\section*{Steady atomic oxygen in the ozone decay law}

\textbf{Model.} An isothermal, closed gas parcel of constant volume moves along the feed line. Three steps act, with rates per reaction event:
\begin{align*}
\mathrm{O_3 + M} &\to \mathrm{O + O_2 + M} && (k_1)\\
\mathrm{O + O_2 + M} &\to \mathrm{O_3 + M} && (k_r)\\
\mathrm{O + O_3} &\to \mathrm{2\,O_2} && (k_2)
\end{align*}
The third bodies are O$_3$ and O$_2$, taken as equally efficient.

\textbf{Notation.} $x=[\mathrm{O_3}]$, $y=[\mathrm{O}]$, $z=[\mathrm{O_2}]$, $M=x+z$, and
\begin{equation*}
u=k_rMz,\qquad v=k_2x,\qquad L=u+v,\qquad \beta=\frac{u}{v},\qquad \varepsilon=\frac{k_1M}{L}.
\end{equation*}
Here $u$ and $v$ are the loss frequencies of an O atom by recombination and by attack on ozone. The balances are
\begin{align}
\dot x&=-k_1Mx+(u-v)y, \label{eq:x}\\
\dot y&=k_1Mx-Ly, \label{eq:y}\\
\dot z&=k_1Mx-(u-2v)y. \label{eq:z}
\end{align}

\section*{Where the assumption enters}

Set $\dot y=0$ in \eqref{eq:y}. Then $y=y_s=k_1Mx/L=\varepsilon x$. Insert this in \eqref{eq:x}, using $k_1Mx=Ly_s$:
\begin{equation}
-\dot x=r=2vy_s=\frac{2k_1k_2[\mathrm{M}][\mathrm{O_3}]^2}{k_r[\mathrm{M}][\mathrm{O_2}]+k_2[\mathrm{O_3}]}.
\label{eq:law}
\end{equation}
The term with $[\mathrm{O_2}]$ in the denominator is the oxygen inhibition. The assumption is used once, to replace the differential equation for $y$ by an algebraic one. Dropping it has two effects: a start-up layer, and a lag that persists afterwards.

\section*{Start-up layer}

Let the parcel enter with $y=0$. To leading order in $\varepsilon$, hold $x$ and $z$ at their inlet values. Equation \eqref{eq:y} gives
\begin{equation*}
y=y_s\left(1-e^{-Lt}\right),\qquad
-\dot x=r\left[1+\frac{\beta-1}{2}\,e^{-Lt}\right].
\end{equation*}
At $t=0$ the ozone loss rate is $(\beta+1)/2$ times that of \eqref{eq:law}. The integrated excess loss, as a fraction of the ozone, is
\begin{equation}
\frac{\Delta x}{x}=\frac{(u-v)y_s}{Lx}=\varepsilon\,\frac{\beta-1}{\beta+1}.
\label{eq:layer}
\end{equation}

\section*{First correction after the layer}

Write $y=y_s+\delta$ and expand in $k_1$ at fixed $x,z,k_r,k_2$. Equation \eqref{eq:y} becomes $\dot y=-L\delta$. Since $y_s$ and $r$ are proportional to $k_1$, $\dot y_s$ is of order $k_1^2$, and to that order
\begin{equation*}
\delta=-\frac{\dot y_s}{L}.
\end{equation*}
The leading rates needed for $\dot y_s$ follow from \eqref{eq:x} and \eqref{eq:z} with $y=y_s$:
\begin{equation*}
\dot x=-r,\qquad \dot z=\tfrac32r,\qquad \dot M=\tfrac12r.
\end{equation*}
Differentiate $\ln y_s=\ln k_1+\ln M+\ln x-\ln L$ and collect terms:
\begin{equation*}
\frac{\delta}{y_s}=\frac{r}{L^2}\left[\frac{u}{x}+\frac{3u}{2z}-\frac{v}{2M}\right].
\end{equation*}
From \eqref{eq:x}, $-\dot x=r-(u-v)\delta$. With $r=2vy_s$ and $y_s=\varepsilon x$,
\begin{equation}
-\dot x=r(1+\eta),\qquad
\eta=-\varepsilon\,\frac{\beta-1}{(\beta+1)^2}\left[\beta\left(1+\frac{3x}{2z}\right)-\frac{x}{2M}\right],
\label{eq:eta}
\end{equation}
up to terms of order $\varepsilon^2$ in $\eta$.

\textbf{Sign.} For $\beta>1$ the bracket is positive, because $x<2M$. Then $\eta<0$: the O concentration lags behind its falling steady value, the surplus atoms return more ozone than they destroy, and \eqref{eq:law} overstates the loss. At $\beta=1$ the two effects of a surplus atom cancel and $\eta=0$.

\section*{Size in the heated feed line}

Conditions: 400 K, 12 mole percent O$_3$ in O$_2$. The model takes an assumed pressure of 2 atm and these assumed rate constants:
\begin{itemize}
\item $k_1$: 5 × 10⁻²² cm$^3$/s
\item $k_r$: 3 × 10⁻³⁴ cm$^6$/s
\item $k_2$: 5 × 10⁻¹⁴ cm$^3$/s
\end{itemize}
With $M=p/(k_BT)$, the inlet values are:
\begin{itemize}
\item inhibition ratio $\beta$: 1.61
\item expansion parameter $\varepsilon$: 3.19 × 10⁻⁸
\item layer time $1/L$: 1.74 $\mu$s
\item ozone decay time $x/r$: 71.3 s
\end{itemize}

\textbf{Layer.} The loss rate starts at 1.31 times the value of \eqref{eq:law}. By \eqref{eq:layer} the excess loss amounts to a fraction 7.49 × 10⁻⁹ of the ozone.

\textbf{After the layer.} Equation \eqref{eq:eta}, evaluated at the inlet composition, lowers the loss rate by a fraction 5.40 × 10⁻⁹.

\textbf{Pressure.} At fixed composition and temperature $\beta$ is proportional to $p$. The correction $\eta$ vanishes at
\begin{equation*}
p_0=k_BT\,\frac{k_2x}{k_rz},
\end{equation*}
which is 1.24 atm here. The assumed pressure lies above $p_0$, which fixes the negative sign of $\eta$. These sizes belong to the model with its assumed pressure and rate constants.

Compared with the steady-oxygen law \eqref{eq:law}, the ozone loss after the layer is faster below $p_0$ and slower above it, over the pressures shown. The curve is $\eta$ from \eqref{eq:eta} at the inlet composition, plotted against pressure with the temperature held at 400 K, the ozone content at 12 mole percent and the rate constants at their assumed values.

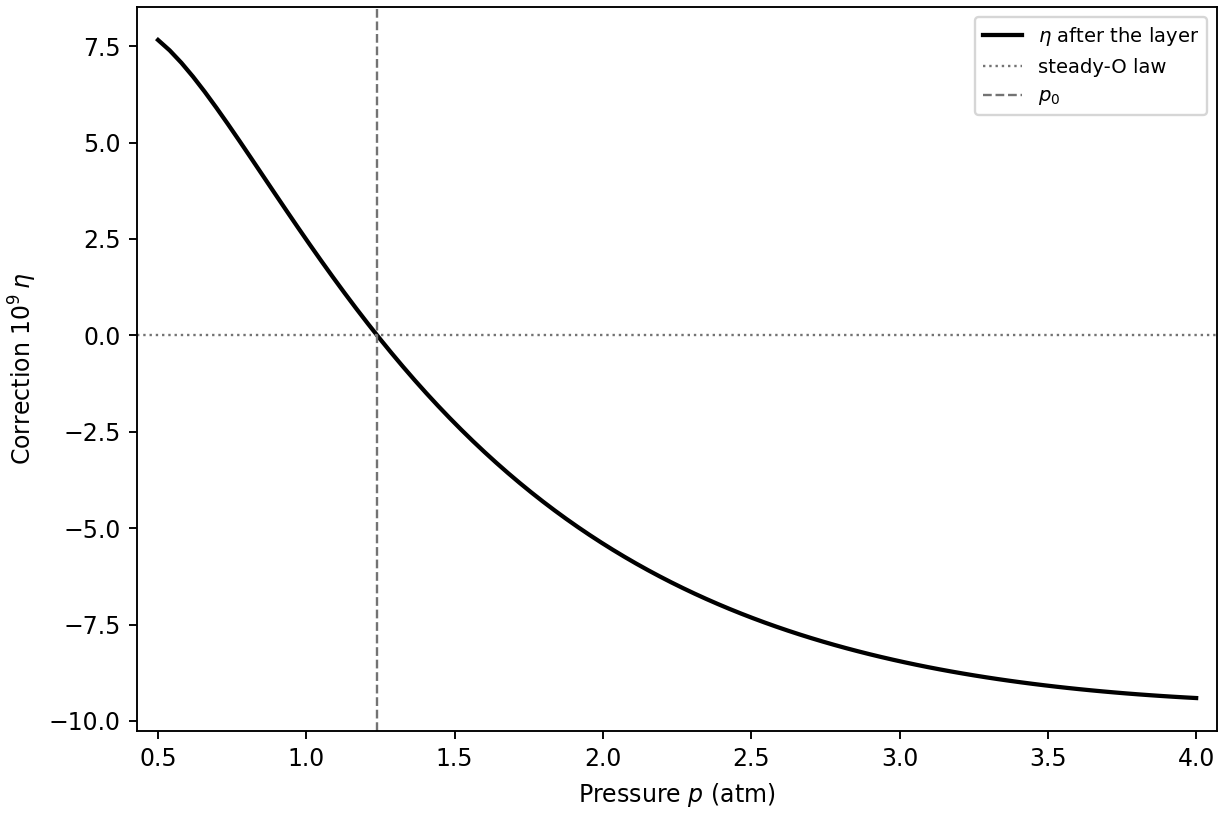

